\section*{Oxygen transfer from the oxide to silicon: the Fermi-level threshold}

I take a model stack with a TiN gate, ZrO$_2$, a thin SiO$_2$ interlayer and silicon. One oxygen atom leaves a ZrO$_2$ lattice site and oxidises silicon, which thickens the interlayer. The vacancy left behind gives two electrons to the gate:
\begin{equation}
\mathrm{O_O}+\frac12\,\mathrm{Si}\;\rightarrow\;\mathrm{V_O^{2+}}+2e^-(\mathrm{gate})+\frac12\,\mathrm{SiO_2}.
\label{eq:reaction}
\end{equation}
I want the energy $\Delta E$ of this reaction and the gate Fermi level at which it changes sign.

\textbf{Conventions.} Electron energies, including the gate Fermi level $E_F$ and the vacancy level $\varepsilon\equiv\varepsilon(2+/0)$, are counted from the ZrO$_2$ valence-band edge. The bands in the oxide are flat. $E_V$ is the formation energy of the neutral vacancy in the oxygen-rich limit, where the removed atom ends up in $\frac12\,\mathrm{O_2}$. $\Delta H$ is the formation enthalpy of SiO$_2$ per formula unit from Si and O$_2$, negative when heat is released. A negative $\Delta E$ means an exothermic reaction. The claim is
\begin{equation}
\Delta E=E_V+\frac{\Delta H}{2}-2(\varepsilon-E_F),
\label{eq:claim}
\end{equation}
\begin{equation}
\Delta E<0\quad\Longleftrightarrow\quad E_F<E_{\rm th}=\varepsilon-\frac12\left(E_V+\frac{\Delta H}{2}\right).
\label{eq:threshold}
\end{equation}

\section*{Route 1: total energies of the end states}

I work at zero temperature and zero pressure, so that enthalpies are energies. Let $U_{\rm ox}$ be the energy of the perfect oxide and $U_0$ that of the same oxide with one neutral vacancy. Let $U_2$ be the energy with one doubly positive vacancy, plus its two removed electrons placed at the energy zero. Let $U_{\rm O_2}$, $U_{\rm Si}$ and $U_{\rm SiO_2}$ be the energies of one molecule, one silicon atom in the crystal and one formula unit of SiO$_2$.

The gate is a large metal, so two added electrons raise its energy by $2E_F$. Subtracting the initial from the final state of (\ref{eq:reaction}) gives
\begin{equation}
\Delta E=U_2+2E_F+\frac12U_{\rm SiO_2}-U_{\rm ox}-\frac12U_{\rm Si}.
\label{eq:total}
\end{equation}
The tabulated quantities are, by definition,
\begin{equation}
E_V=U_0+\frac12U_{\rm O_2}-U_{\rm ox},\qquad
\Delta H=U_{\rm SiO_2}-U_{\rm Si}-U_{\rm O_2}.
\label{eq:defs}
\end{equation}
The level $\varepsilon$ is the Fermi level at which the neutral and the doubly positive vacancy cost the same:
\begin{equation}
U_2+2\varepsilon=U_0 .
\label{eq:level}
\end{equation}
I now eliminate the total energies. Equation (\ref{eq:level}) gives $U_2=U_0-2\varepsilon$. Equation (\ref{eq:defs}) gives $U_0-U_{\rm ox}=E_V-\frac12U_{\rm O_2}$ and $\frac12(U_{\rm SiO_2}-U_{\rm Si})=\frac12\Delta H+\frac12U_{\rm O_2}$. Inserted in (\ref{eq:total}), they yield
\begin{equation}
\Delta E=\left(E_V-\frac12U_{\rm O_2}\right)+\left(\frac{\Delta H}{2}+\frac12U_{\rm O_2}\right)-2\varepsilon+2E_F .
\end{equation}
The molecular energy cancels and (\ref{eq:claim}) remains. The oxygen-rich reference in $E_V$ is therefore the one that matches $\Delta H$, since both refer to the same O$_2$. Because $\Delta E$ rises with $E_F$ at slope 2, its single zero is $E_{\rm th}$, and $\Delta E$ is negative below it. This is (\ref{eq:threshold}).

\section*{Route 2: statistical weights of one open site}

Here I use no total energy of a charged oxide. I follow one oxygen site at temperature $T$, with $\beta=1/(k_BT)$. It exchanges oxygen with a reservoir of chemical potential $\mu_{\rm O}$ and electrons with the gate at $E_F$. A state that has given away one oxygen atom and $n$ electrons has, relative to the filled site, the grand-canonical weight
\begin{equation}
w_n=\exp\left[-\beta\,(A_n+\mu_{\rm O}+nE_F)\right],
\label{eq:weight}
\end{equation}
with a constant $A_n$ that depends on neither reservoir. I fix the constants by two calibrations.

First, in the oxygen-rich limit $\mu_{\rm O}=\mu_r$ the neutral vacancy has weight $\exp(-\beta E_V)$, so
\begin{equation}
A_0=E_V-\mu_r .
\end{equation}
Second, the neutral and doubly positive vacancies have equal weights at $E_F=\varepsilon$, so
\begin{equation}
A_2=A_0-2\varepsilon .
\end{equation}

The oxygen reservoir in the stack is silicon in equilibrium with SiO$_2$. Coexistence requires $\mu_{\rm Si}+2\mu_{\rm O}=\mu_{\rm SiO_2}$, while $\Delta H=\mu_{\rm SiO_2}-\mu_{\rm Si}-2\mu_r$ with temperature-independent chemical potentials. Hence
\begin{equation}
\mu_{\rm O}-\mu_r=\frac{\Delta H}{2}.
\end{equation}
The weight ratio $K=w_2$ of the doubly positive vacancy to the filled site becomes
\begin{equation}
K=\exp\left\{-\beta\left[E_V+\frac{\Delta H}{2}-2(\varepsilon-E_F)\right]\right\}.
\label{eq:K}
\end{equation}

The heat follows from the temperature dependence of $K$ at fixed $\mu_{\rm O}$ and $E_F$:
\begin{equation}
\Delta E=-\frac{\partial\ln K}{\partial\beta}=E_V+\frac{\Delta H}{2}-2(\varepsilon-E_F).
\label{eq:heat}
\end{equation}
This derivative is the energy change of site and reservoirs together. A chemical potential that does not vary with temperature carries no entropy per added particle, so it equals the energy that the particle brings to its reservoir. The other derivative,
\begin{equation}
-\frac1\beta\frac{\partial\ln K}{\partial E_F}=2,
\end{equation}
counts the electrons passed to the gate.

The threshold is the Fermi level at which the filled site and the doubly positive vacancy have equal weights, $K=1$. The bracket in (\ref{eq:K}) then vanishes, which gives $E_F=E_{\rm th}$ at every temperature. Below it $K>1$ and $\Delta E<0$, in agreement with (\ref{eq:threshold}).

\section*{Numbers for the model stack}

All parameters here are assumed, so the results belong to the model. I assume $E_V=$ 6.4 eV, $\Delta H=$ −9.4 eV and $\varepsilon=$ 4.5 eV. Transfer that leaves a neutral vacancy costs
\begin{equation}
B=E_V+\frac{\Delta H}{2},
\end{equation}
which is 1.70 eV. Since $B>0$, this neutral reaction is endothermic, and $E_{\rm th}=\varepsilon-B/2$ lies below the vacancy level, at 3.65 eV. The electrons' drop into the gate has to pay for the rest.

To connect this with the gate, I define the effective work function $\Phi$ as the depth of $E_F$ below the vacuum level of the oxide, interface dipole included. With the valence-band edge at depth $I_v$ below the same vacuum level,
\begin{equation}
E_F=I_v-\Phi,\qquad \Phi_{\rm th}=I_v-E_{\rm th},\qquad
\Delta E=-2(\Phi-\Phi_{\rm th}).
\label{eq:wf}
\end{equation}
A high effective work function thus favours vacancies. For an assumed $I_v=$ 8.0 eV the threshold is $\Phi_{\rm th}=$ 4.35 eV. An assumed gate value $\Phi=$ 4.6 eV puts $E_F$ at 3.40 eV. The three contributions are then:

\begin{itemize}
\item neutral vacancy and $\frac12\,\mathrm{O_2}$: 6.4 eV;
\item two electrons from the vacancy to the gate: −2.20 eV;
\item oxidation of silicon by $\frac12\,\mathrm{O_2}$: −4.70 eV.
\end{itemize}

Their sum is $\Delta E=$ −0.500 eV, so the transfer is exothermic. If a changed interface dipole lowers $\Phi$ by an assumed 0.4 eV, then $\Delta E$ rises by twice that amount to 0.300 eV, and the transfer becomes endothermic.

The dipole change moves the stack along the line $\Delta E=-2(\Phi-\Phi_{\rm th})$ of (\ref{eq:wf}), which the figure shows against $\Phi$ with $E_V=$ 6.4 eV, $\Delta H=$ −9.4 eV, $\varepsilon=$ 4.5 eV and $I_v=$ 8.0 eV held fixed. The two marked gate values lie on opposite sides of $\Phi_{\rm th}$, where the line crosses zero.

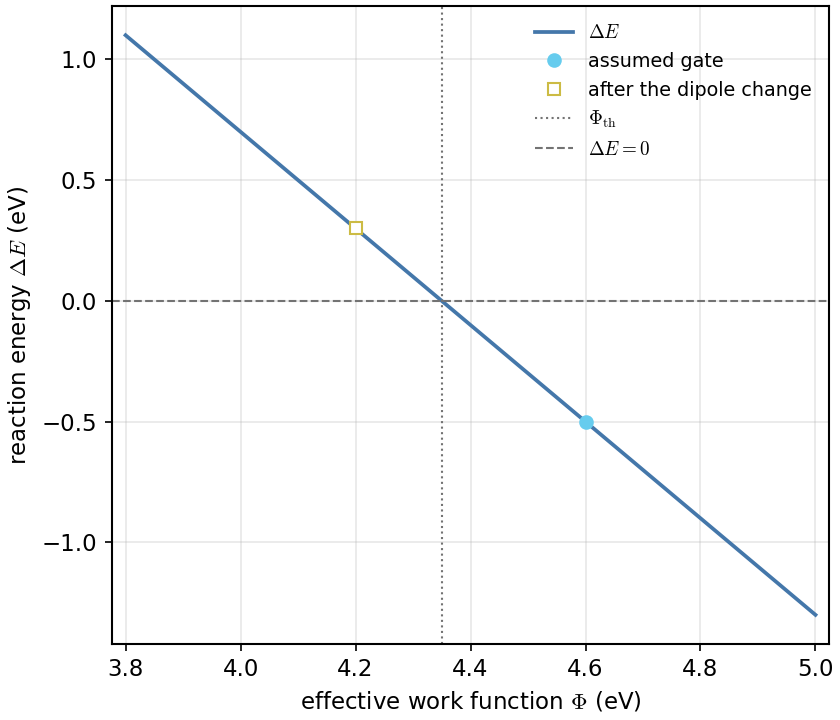

\section*{What each route assumes}

\textbf{Both routes.} The gate is large enough to keep $E_F$ fixed. Vacancies are so dilute that they neither interact nor shift the bands. The electrostatic interaction between the vacancy and the charge it leaves in the gate is left out. The added SiO$_2$ has its bulk energy, without interface or strain terms. The electrons go to the gate, and the final vacancy is doubly positive.

\textbf{Route 1.} It assumes well-defined total energies of the end states at zero temperature and pressure, with a common electron-energy zero for the charged oxide and the gate. It needs no equilibrium between the phases, because $\Delta E$ depends on the end states alone.

\textbf{Route 2.} It assumes grand-canonical weights for the site, oxygen equilibrium between silicon and SiO$_2$, and chemical potentials and state energies that do not vary with temperature. The filled site, the neutral vacancy and the doubly positive vacancy each count as one nondegenerate state. A singly positive vacancy may exist as a further state, because it does not enter the ratio $K$. The level $\varepsilon$ enters as a crossing of populations, where Route 1 takes it from total energies.

Neither route contains a migration barrier, so the sign of $\Delta E$ fixes the direction in which energy is released and leaves the rate open.